The mask in the aspect ratio of oxide contacts

The system is a set of contacts, 100 to 500 nm wide, etched into oxide in a C4F8/Ar plasma. I write h for the depth etched into the oxide, measured from the interface between mask and oxide, w for the contact diameter and t for the etch time. The walls are vertical, w is the same in mask and oxide, and the plasma conditions are steady. The scaling law starts from a local rate

dh/dt = R0 f(h/w), with h = 0 at t = 0.

R0 is the rate at zero aspect ratio, the same for every w and constant in time. The function f is smooth, positive and strictly decreasing, with f(0) = 1. The assumption I want to examine is hidden in the argument of f: the aspect ratio starts at zero, so the mask has no thickness.

1. Where the assumption enters

With a = h/w and τ = R0 t/w the rate law becomes da/dτ = f(a), a(0) = 0. I define

G(a) = ∫₀ᵃ dx/f(x).

Separating the variables gives G(a) = τ. Since 1/f is at least 1, G rises without bound and has an inverse Φ on all τ ≥ 0. Therefore

h/w = Φ(R0 t/w).

The average rate V = h/t equals R0 a/τ, so

V = R0 a/G(a).

Neither right-hand side contains w separately. Depth-time curves for all widths collapse when both axes are divided by w, and average rates collapse when plotted against the final aspect ratio h/w.

Now I put a mask of constant thickness m on the oxide. A particle on its way to the contact bottom passes a length m of mask wall and a length h of oxide wall. I take both walls to affect transport equally per unit length. Then

dh/dt = R0 f((h + m)/w), still with h = 0 at t = 0.

The oxide depth starts at zero, but the aspect ratio starts at μ = m/w. The same separation now has μ as its lower limit:

G(a + μ) − G(μ) = τ, or a = Φ(τ + G(μ)) − μ.

This is the step at which the collapse is lost. The depth-time curve depends on τ and on μ, and μ differs from width to width when m is fixed. Each contact still follows the master curve Φ, but enters it at its own starting point.

Two bounds follow before any expansion. Let h₀ = wΦ(τ) be the mask-free depth at the same t. Because Φ increases, Φ(τ + G(μ)) > Φ(τ), hence h > h₀ − m. Because f decreases, the contact with a mask takes longer to reach any given depth, hence h < h₀ for t > 0. The depth lost to the mask lies between 0 and m.

2. The first correction

I expand in μ at fixed τ, with a₀ = Φ(τ) = h₀/w. Two ingredients are needed. The master curve obeys dΦ/dτ = f(Φ), and near zero G(μ) = μ − f′(0)μ²/2 + …. To first order

a = a₀ + f(a₀)μ − μ,

and after multiplication by w

h = h₀ − m[1 − f(h₀/w)].

The bracket has a direct reading. A contact with a mask behaves like a mask-free contact that is already m deep. To first order, reaching that depth would have taken a time m/R0. This head start on the master curve is worth a depth m f(a₀) at the end of the etch, where the rate has fallen to R0 f(a₀). The mask thickness m itself has to be subtracted, because it is not oxide depth. The difference is the loss.

At equal etch time a narrower contact has a larger τ, therefore a larger a₀ and a smaller f(a₀). To first order, it loses more depth under the same mask.

To see what controls the expansion I also need the next term. From d²Φ/dτ² = f f′ and the quadratic term of G(μ),

a = a₀ − μ[1 − f(a₀)] + (μ²/2) f(a₀)[f′(a₀) − f′(0)] + ….

The average rate needs its own expansion, because there the final aspect ratio A = h/w is held fixed instead of the time. From G(A + μ) − G(μ) = G(A) + μ[1/f(A) − 1] + … I get

V = R0 (A/G(A)) {1 − μ[1/f(A) − 1]/G(A) + …}.

At a given A the correction is proportional to m/w. Points from different widths therefore separate, with the narrow contacts lowest.

3. A transport law that can be solved

For numbers I need an f. I take the model law

f(a) = 1/(1 + βa),

with an assumed coefficient β = 0.1. Then G(a) = a + βa²/2, and the equation with the mask becomes

τ = a(1 + βμ) + βa²/2.

Its positive root is

a = {√[(1 + βμ)² + 2βτ] − (1 + βμ)}/β.

Setting μ = 0 gives the mask-free a₀, and f(a₀) = 1/√(1 + 2βτ). The expansion of section 2 becomes

a = a₀ − μ(1 − f) + (μ²/2)βf(1 − f²) + …, with f = f(a₀).

The second-order term divided by the first-order loss is βμ f(1 + f)/2, which is below βμ. So the parameter to watch in this model is βm/w. A mask thicker than the contact is wide does not by itself spoil the first correction.

The root is a convex function of μ: its second derivative is 2β²τ/[(1 + βμ)² + 2βτ]^(3/2), which is positive. The first-order line is the tangent at μ = 0 and lies below the curve, so the first correction overstates the loss.

Since 1 − f = βa₀f, the fractional loss to first order is

(h₀ − h)/h₀ = βm/(w + βh₀).

The average rate needs no expansion at all here. Dividing R0 a by τ gives

V = R0/(1 + βA/2 + βm/w).

The mask-free collapse is this formula without the last term.

4. Size in the contacts

I assume R0 = 6 nm/s and a mask thickness m = 300 nm, and choose an etch time of 200 s. No measured rate enters, so the results below belong to the model.

The start of the etch already shows the effect. Without a mask every contact starts at R0. With it, the starting rate is R0 f(m/w), which is 4.62 nm/s for the 100 nm contact and 5.66 nm/s for the 500 nm contact.

At the end of the etch I find:

w = 100 nm
  depth without mask: 843.9 nm
  depth with mask: 722.4 nm
  loss from the full root: 121.5 nm
  loss from the first correction: 137.3 nm
  loss through second order: 120.1 nm

w = 200 nm
  depth without mask: 966.5 nm
  depth with mask: 876.5 nm
  loss from the full root: 90.0 nm
  loss from the first correction: 97.7 nm
  loss through second order: 89.5 nm

w = 500 nm
  depth without mask: 1082.8 nm
  depth with mask: 1031.7 nm
  loss from the full root: 51.1 nm
  loss from the first correction: 53.4 nm
  loss through second order: 51.0 nm

As a fraction of the mask-free depth, the full loss is 14.4 percent in the narrowest contact and 4.7 percent in the widest. The expansion parameter βm/w is 0.30 in the first and 0.060 in the second.

The collapse itself is tested at equal final aspect ratio. I take h/w = 2, which means a depth of 200 nm in the narrowest contact and 1000 nm in the widest. The mask-free law gives one average rate for both, 5.45 nm/s. With the mask the rates are 4.29 nm/s and 5.17 nm/s. The narrow contact lies 17.1 percent below the wide one at the same abscissa. That gap is the failure of the collapse, and it comes from the mask alone, since R0 and f are common to both.

The plot below shows the average rate against the final aspect ratio for the three widths, with R0 = 6 nm/s, β = 0.1 and m = 300 nm held fixed, together with the single mask-free curve. The mask splits that curve into three, with the narrowest contact lowest. The separation is largest at the start of the etch and shrinks toward high aspect ratio, but it does not close over the range shown.

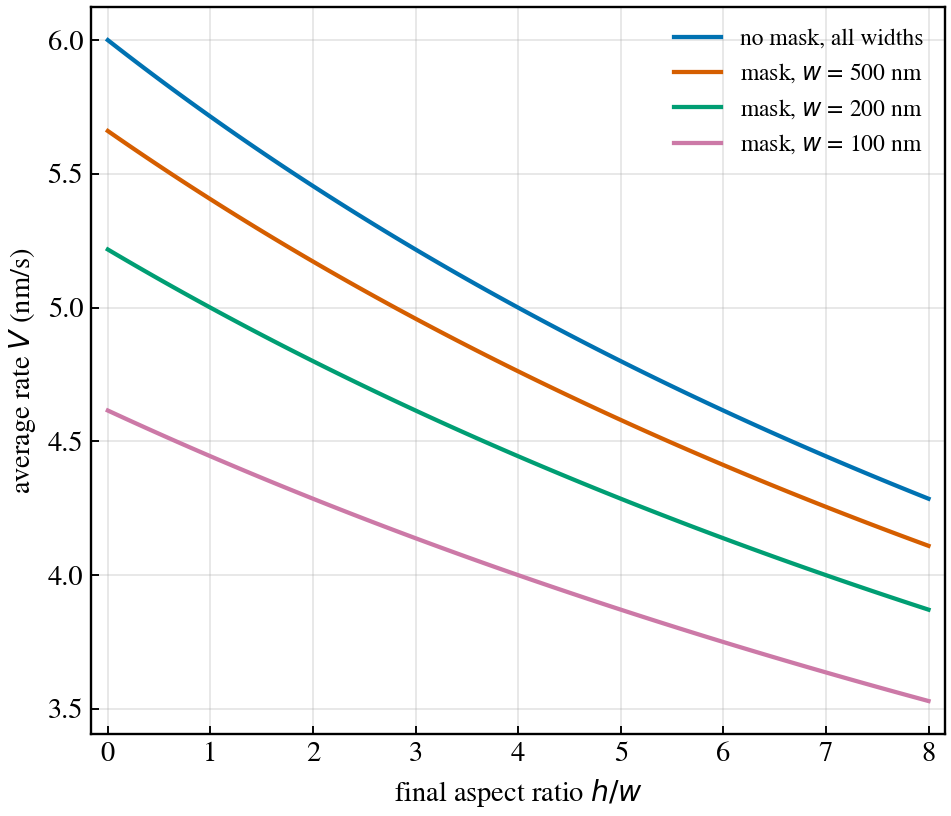

5. A collapse that hides the mask

I first expected that any plot of V against h/w would expose the missing mask. It does not, and the reason is visible in the equations. Suppose all contacts are etched to the same depth h, each for as long as it needs. Then μ = (m/h)A, and for general f

V = R0 A/[G(A + mA/h) − G(mA/h)].

With m and h fixed, this is one function of A. The points from all widths lie on a single curve, even though the mask is in the transport path. The curve is not the mask-free one.

In the model the equal-depth curve is

V = R0/[1 + (β/2)(1 + 2m/h)A].

It has the same form as the mask-free law, V = R0/(1 + βA/2), with β replaced by

β_app = β(1 + 2m/h).

A fit that ignores the mask would return β_app and leave no residual to warn me. When the oxide depth equals the mask thickness, the fitted coefficient is three times the true one. The factor approaches 1 as h/m grows.

Equal etch time is a different cut through the same data, because the depths then differ. For the etch of section 4, the apparent coefficient is 0.183 in the narrowest contact and 0.158 in the widest, against the assumed β = 0.1. The two disagree with each other by less than either disagrees with β. A plot at one etch time can thus look closer to a collapse than the transport coefficient drawn from it deserves.

The remedy is to vary the depth. Rearranging the average-rate formula gives

w(R0/V − 1) = βm + βh/2.

The left side, plotted against h, is one straight line for all widths and all times. Its slope is β/2, its intercept is βm, and it reaches zero at h = −2m. Two different depths determine both β and m once R0 is known. Without a mask the line passes through the origin.

6. If the mask erodes

The mask thickness was held constant so far. I now let its top surface recede at the steady rate R0/σ, with an assumed selectivity σ = 10. The opening keeps its width. In scaled form the mask contributes μ(τ) = μ₀ − τ/σ, where μ₀ = m₀/w and m₀ is the initial thickness, equal to the m of section 4. Over the chosen etch time the mask shrinks from 300 nm to 180 nm, so it lasts.

Let δ be the first-order change of a caused by the mask. Linearising da/dτ = f(a + μ) about the mask-free path gives

dδ/dτ = f′(a₀)[δ + μ(τ)], δ(0) = 0.

I substitute δ = f(a₀)u. Along the path df(a₀)/dτ = f′f, so the term with δ cancels and f du/dτ = f′μ remains. With dτ = da₀/f this is du/da₀ = μf′/f² = −μ d(1/f)/da₀. Hence

δ = −f(a₀) ∫ μ d(1/f), taken from 0 to a₀.

For constant μ the integral is μ(1/f − 1), and the result of section 2 returns. In the model d(1/f) = β da₀, so every interval of depth has the same weight. The loss becomes

h₀ − h = m̄[1 − f(a₀)],

where m̄ is the mask thickness averaged over the etched depth. Using τ = x + βx²/2 at aspect ratio x along the mask-free path,

m̄ = m₀ − (w/σ)(a₀/2 + βa₀²/6).

For the 100 nm contact m̄ is 245.9 nm, and the first-order loss falls from 137.3 nm to 112.6 nm.

I can check this without the expansion, because the model equation is linear when τ is treated as the unknown and a as the variable:

dτ/da = 1 + β(a + μ₀) − (β/σ)τ, τ(0) = 0.

Its solution is

τ = σa + (1 + βμ₀ − σ)(σ/β)[1 − exp(−βa/σ)].

Solving for a at the chosen etch time gives a loss of 101.0 nm in the same contact, compared with 121.5 nm under a mask that does not erode. Erosion reduces the correction but does not remove it.

7. What remains of the scaling

For general f, the local rate dh/dt still collapses when plotted against the total aspect ratio (h + m)/w, with the current m if the mask erodes. That is the rate law itself.

The average rate does not collapse against the total aspect ratio. With B = (h + m)/w and constant m, the model gives V = R0/[1 + β(B + m/w)/2], which still contains m/w separately. The average rate remembers the whole path from m/w to B, and 1/V is the depth average of 1/(R0 f). In the model 1/f is linear, so the average is taken at the middle of the path:

V = R0 f((m + h/2)/w).

The abscissa that restores one curve for all widths and depths is therefore (m + h/2)/w. When m = 0 the abscissa is h/(2w), which is the original one apart from a factor of two.